# The perfect mirror in the sphere–plate Casimir energy

**Student:** For a perfectly conducting sphere of radius $R$, with its centre a distance $d$ above a perfect mirror, the large-distance energy is $-9\hbar cR^3/(16\pi d^4)$. I want the energy of a silica nanosphere above a gold mirror. I can change the polarizabilities of the sphere, but I don't accept that the field stops dead at the metal surface. Where did we assume that, and what does it cost?

**Lecturer:** Fix the premises first. The bodies are at rest in vacuum at zero temperature, their response is linear, local and isotropic, and the mirror fills the half-space $z<0$. The scattering, or TGTG, formula for the interaction energy is

$$E=\frac{\hbar c}{2\pi}\int_0^\infty d\kappa\,\ln\det(1-N),\qquad N=T_1U_{12}T_2U_{21}. \tag{1}$$

The time factor is $e^{-i\omega t}$, and the frequency is imaginary, $\omega=ic\kappa$. The operator $T_1$ scatters waves off the sphere, $T_2$ scatters them off the mirror, and the two $U$ carry them through the vacuum between. Thus $N$ describes one round trip, and your objection concerns $T_2$.

We take $R\ll d$ and keep the term of order $R^3$ in the energy. At this order the sphere is a pair of dipoles, $\mathbf p=4\pi\varepsilon_0\alpha_E\mathbf E$ and $\mathbf m=4\pi\alpha_M\mathbf H$. We take the sphere's material response to be independent of frequency, so the static polarizabilities apply. A perfect conductor has $\alpha_E=R^3$ and $\alpha_M=-R^3/2$. A nonmagnetic dielectric of frequency-independent relative permittivity $\varepsilon_1$ has

$$\alpha_E=R^3\,\frac{\varepsilon_1-1}{\varepsilon_1+2},\qquad \alpha_M=0 .$$

Since $N$ is then proportional to $R^3$, the logarithm $\ln\det(1-N)=\operatorname{Tr}\ln(1-N)$ reduces to $-\operatorname{Tr}N$.

**Student:** A trace over four operators still hides the mirror. Show me a reflection coefficient.

**Lecturer:** Follow the field of the electric dipole. At a distance $r$ from it, $4\pi\varepsilon_0\mathbf E=(\nabla\nabla-\kappa^2)\cdot\mathbf p\,e^{-\kappa r}/r$. Weyl's expansion splits this into plane waves with wave vector $\mathbf k$ along the mirror,

$$\frac{e^{-\kappa r}}{r}=\int\frac{d^2k}{2\pi q}\,e^{i\mathbf k\cdot\boldsymbol\rho-q|z-d|},\qquad q=\sqrt{k^2+\kappa^2},$$

where $\boldsymbol\rho$ is the lateral displacement from the dipole. With the first axis along $\mathbf k$, the polarization vectors are $\mathbf e_s=(0,1,0)$ and $\mathbf e_p^\pm=(\pm q,0,ik)/\kappa$, the upper sign belonging to the upward wave. On each wave $\nabla\nabla-\kappa^2$ acts as $-\kappa^2(\mathbf e_s\mathbf e_s+\mathbf e_p^\pm\mathbf e_p^\pm)$, with no complex conjugation in the products.

The mirror turns $\mathbf e_s$ into $r_s\mathbf e_s$ and $\mathbf e_p^-$ into $r_p\mathbf e_p^+$, which fixes our sign convention for the reflection coefficients. The trip down and back supplies $e^{-2qd}$. Using $\mathbf e_p^+\cdot\mathbf e_p^-=-(2q^2-\kappa^2)/\kappa^2$ and $k\,dk=q\,dq$, the electric part of the trace is

$$\operatorname{Tr}N_E=\alpha_E\int_\kappa^\infty dq\,e^{-2qd}\left[(2q^2-\kappa^2)\,r_p-\kappa^2r_s\right]. \tag{2}$$

The duality of the vacuum Maxwell equations gives the magnetic part: replace $\alpha_E$ by $\alpha_M$ and exchange $r_s$ with $r_p$. Now set $x=2qd$ and $t=\kappa/q$, so that $d\kappa\,dq=q\,dq\,dt$. Equation (1) becomes

$$E=-\frac{\hbar c}{32\pi d^4}\int_0^\infty dx\,x^3e^{-x}\int_0^1dt\,\left(\alpha_EB_E+\alpha_MB_M\right), \tag{3}$$

$$B_E=(2-t^2)\,r_p-t^2r_s,\qquad B_M=(2-t^2)\,r_s-t^2r_p .$$

**Student:** So far $r_s$ and $r_p$ could belong to any flat isotropic mirror.

**Lecturer:** Yes, and the assumption enters at the next step. On a perfect mirror the tangential electric field vanishes, so $r_s=-1$ and $r_p=1$ for every $x$ and $t$. Then $B_E=2$ and $B_M=-2$. The $x$ integral equals 6, and

$$E_0=-\frac{3\hbar c}{8\pi d^4}\,(\alpha_E-\alpha_M). \tag{4}$$

For the perfectly conducting sphere $\alpha_E-\alpha_M=3R^3/2$, which gives your $-9\hbar cR^3/(16\pi d^4)$.

To drop the assumption, let the mirror be a nonmagnetic, lossless electron plasma with plasma frequency $\omega_p$. Its permittivity at imaginary frequency is

$$\varepsilon_2=1+\frac{1}{\kappa^2\delta^2},\qquad \delta=\frac{c}{\omega_p}.$$

**Student:** That diverges as $\kappa\to0$, and large distances select small $\kappa$. Isn't this mirror perfect just where it matters?

**Lecturer:** Look at how far the field enters. Inside the metal a wave decays with the constant

$$q_2=\sqrt{k^2+\varepsilon_2\kappa^2}=\sqrt{q^2+1/\delta^2}.$$

As $q$ goes to zero, the penetration depth $1/q_2$ tends to $\delta$, not to zero. Fresnel's formulas are $r_s=(q-q_2)/(q+q_2)$ and $r_p=(\varepsilon_2q-q_2)/(\varepsilon_2q+q_2)$. With $u=q\delta$ and $w=\sqrt{1+u^2}$ they read

$$r_s=\frac{u-w}{u+w},\qquad r_p=\frac{1+t^2u^2-t^2uw}{1+t^2u^2+t^2uw}. \tag{5}$$

The perfect values are those at $u=0$. In the integral (3),

$$u=\frac{x\eta}{2},\qquad \eta=\frac{\delta}{d},$$

so the perfect mirror is the limit $\eta\to0$. Your argument gives the leading term, and the correction comes from expanding (5) in $u$:

$$r_s=-1+2u-2u^2+O(u^3),\qquad r_p=1-2t^2u+2t^4u^2+O(u^3). \tag{6}$$

**Student:** Then both polarizations lose amplitude at first order. What survives the integrals?

**Lecturer:** Insert (6) into the two brackets:

$$B_E=2-2u\,(3t^2-t^4)+2u^2\,(t^2+2t^4-t^6)+O(u^3),$$

$$B_M=-2+2u\,(2-t^2+t^4)+O(u^2).$$

The integrals over $t$ are

$$\int_0^1B_E\,dt=2\left(1-\frac45u+\frac{62}{105}u^2+\dots\right),\qquad \int_0^1B_M\,dt=-2\left(1-\frac{28}{15}u+\dots\right).$$

Write $\langle\cdot\rangle$ for the average with the normalized weight $x^3e^{-x}/6$ in $x$ and uniform weight in $t$. Then $\langle x\rangle=4$ and $\langle x^2\rangle=20$, so $\langle u\rangle=2\eta$ and $\langle u^2\rangle=5\eta^2$. To first order in $\eta$,

$$E=-\frac{3\hbar c}{8\pi d^4}\left[\alpha_E\left(1-\frac85\,\frac{\delta}{d}\right)-\alpha_M\left(1-\frac{56}{15}\,\frac{\delta}{d}\right)\right]. \tag{7}$$

A sphere that stays perfectly conducting therefore has its energy multiplied by $1-\tfrac{104}{45}\eta$. For your dielectric sphere $\alpha_M=0$, and we have the next order as well:

$$f(\eta)\equiv\frac{E}{E_0}=\frac1{12}\int_0^\infty dx\,x^3e^{-x}\int_0^1B_E\,dt=1-\frac85\eta+\frac{62}{21}\eta^2+O(\eta^3). \tag{8}$$

The polarizability cancels in this ratio, so the fractional correction is independent of $R$ and $\varepsilon_1$.

**Student:** You expanded in $u$ and then integrated $x$ to infinity. However small $\eta$ is, part of that range has $u>1$. Why should I trust the remainder in (8)?

**Lecturer:** Use Taylor's theorem with its remainder, which needs no convergent series. For $u\ge0$ and $0\le t\le1$, both denominators in (5) are at least 1, and so is $w$. Any derivative of $r_s$ or $r_p$ with respect to $u$ is a polynomial in $u$, $t$ and $w$, divided by powers of those three quantities. It is therefore bounded by a polynomial in $u$, uniformly in $t$.

The remainder in (6) is then at most $u^3$ times a polynomial in $u$ with positive coefficients. Put $u=x\eta/2$ and integrate against $x^3e^{-x}$. Every moment of that weight is finite, so for $\eta\le1$ the remainder in (8) is at most a constant times $\eta^3$.

**Student:** The first-order factor $1-\tfrac85\eta$ changes sign at $\eta=5/8$. Does a penetrable mirror end up repelling the sphere?

**Lecturer:** No, and (5) settles that without an expansion. Since $w>u>0$, we have $-1<r_s<0$. The numerator of $r_p$ is $1-t^2u/(u+w)$, which is positive, and for $t>0$ it is smaller than the denominator. Hence $0<r_p<1$ and $0<B_E<2$, which gives

$$0<f(\eta)<1$$

for every $\eta>0$. The energy stays negative and is smaller in magnitude than above a perfect mirror. In the form (2) the bracket is positive and independent of $d$, while $e^{-2qd}$ decreases with $d$. The energy thus rises with distance, and the force is attractive.

**Student:** Then let me get the correction in one line. The field enters a depth $\delta$, so I put a perfect mirror at $z=-\delta$. That replaces $d^{-4}$ by $(d+\delta)^{-4}$ and gives $1-4\eta$. You have $8/5$ where I have 4.

**Lecturer:** Lowering a perfect mirror by a depth $\ell$ multiplies both reflection coefficients by $e^{-2q\ell}=1-2q\ell+\dots$ Compare that with (6). For the $s$ wave $\ell=\delta$, as you say, but for the $p$ wave $\ell=t^2\delta$. At $t=0$, the electrostatic limit, (5) gives $r_p=1$ for any $u$: the local plasma screens a static electric field at its surface.

Now weight the two depths as $B_E$ does. The $p$ wave has the weight $(2-t^2)/2$, which integrates to $5/6$, and the $s$ wave has $t^2/2$, which integrates to $1/6$. The mean depth for an electric dipole is

$$\ell_E=\delta\int_0^1\left[\frac{2-t^2}{2}\,t^2+\frac{t^2}{2}\right]dt=\frac25\,\delta ,$$

and $(d+\ell_E)^{-4}$ reproduces the factor $1-\tfrac85\eta$. For a magnetic dipole the weights are exchanged:

$$\ell_M=\delta\int_0^1\left[\frac{2-t^2}{2}+\frac{t^2}{2}\,t^2\right]dt=\frac{14}{15}\,\delta .$$

The two depths differ, so no single displaced perfect mirror reproduces both terms of (7).

**Student:** How large is the correction for my sphere?

**Lecturer:** Represent the silica by a dielectric with an assumed constant permittivity $\varepsilon_1$ = 2. Represent the gold by the lossless plasma with an assumed penetration depth $\delta$ = 20 nm, which corresponds to $\hbar\omega_p$ = 9.87 eV. The numbers that follow belong to this zero-temperature model, not to the two materials.

Take $R$ = 10 nm and $d$ = 500 nm. Then $\alpha_E$ = 250 nm³, and the perfect mirror gives $E_0$ = −9.42 × 10⁻⁸ eV. With $\eta$ = 0.040, the first correction reduces the magnitude of the energy by 6.40 %. Integrating (8) numerically with the unexpanded coefficients (5) gives a reduction of 5.96 %, and $E$ = −8.86 × 10⁻⁸ eV.

Here is the reduction $1-f$ at three distances:

| $d$ (nm) | $\eta$ | First order (%) | Through second order (%) | Unexpanded integral (%) |
|---|---|---|---|---|
| 200 | 0.10 | 16.00 | 13.05 | 13.49 |
| 500 | 0.040 | 6.40 | 5.93 | 5.96 |
| 1000 | 0.020 | 3.20 | 3.08 | 3.09 |

In each row the unexpanded result lies between the two truncations and is closer to the second.

The distance $d$ runs along a logarithmic axis in this plot of the reduction $1-f$ and its two truncations, with $\delta$ fixed at 20 nm. Far from the mirror the three curves merge and fall toward zero, the perfect-mirror limit. As the sphere approaches and $\eta=\delta/d$ grows, the first order increasingly overestimates the reduction, while the result through second order underestimates it by a smaller amount.

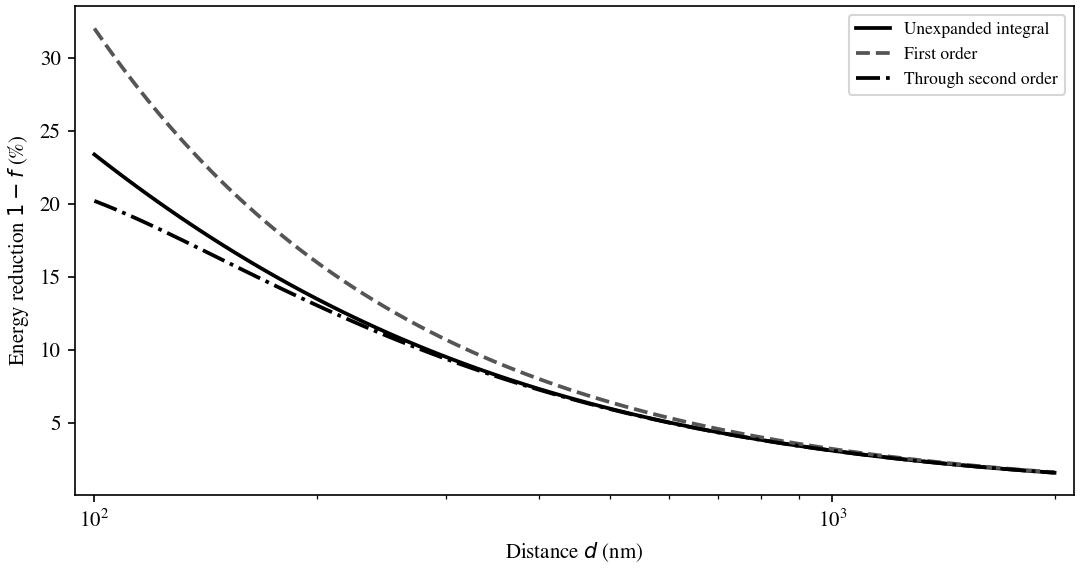

**Student:** Does the force drop by the same fraction?

**Lecturer:** At first order it drops by a larger one, because the correction to the energy falls as $d^{-5}$ and differentiation gives it a factor 5 in place of 4. With the $z$ axis pointing away from the mirror,

$$F_z=-\frac{\partial E}{\partial d}=-\frac{3\hbar c\,\alpha_E}{2\pi d^5}\left[1-2\eta+O(\eta^2)\right]. \tag{9}$$

At $d$ = 500 nm the perfect mirror gives $F_z$ = −1.21 × 10⁻¹⁹ N, and the first correction lowers its magnitude by 8 %.

**Student:** One more objection. You set $\alpha_M=0$ from statics, but a fluctuating magnetic field drives polarization currents in a dielectric. Could that magnetic moment rival the mirror correction?

**Lecturer:** We can compute it. A uniform field $\mathbf H$ at frequency $\omega$ induces $\mathbf E=\tfrac12i\omega\mu_0\,\mathbf H\times\mathbf r$, with $\mathbf r$ measured from the centre of the sphere. This field is tangent to the surface and creates no surface charge. To lowest order in $\omega R/c$ the current density is $\mathbf j=-i\omega\varepsilon_0(\varepsilon_1-1)\mathbf E$. Its moment $\mathbf m=\tfrac12\int\mathbf r\times\mathbf j\,dV$ gives, at $\omega=ic\kappa$,

$$\alpha_M=-\frac{\varepsilon_1-1}{30}\,\kappa^2R^5 .$$

The steps leading to (3) hold for a polarizability that depends on $\kappa$, provided it stays under the integrals. With $\kappa=xt/(2d)$ we have $\langle\kappa^2\rangle=5/(3d^2)$. At zeroth order in $\eta$, the magnetic dipole therefore changes the energy by the fraction

$$\frac{\Delta E_M}{E_0}=-\frac{\langle\alpha_M\rangle}{\alpha_E}=\frac{\varepsilon_1+2}{18}\,\frac{R^2}{d^2}. \tag{10}$$

This is the magnetic dipole's share of the terms of order $R^5$, all of which we excluded by working at order $R^3$. For our model at $d$ = 500 nm it equals 0.0089 %. That is less than a hundredth of the 6.40 % that the field's penetration into the mirror removes at first order.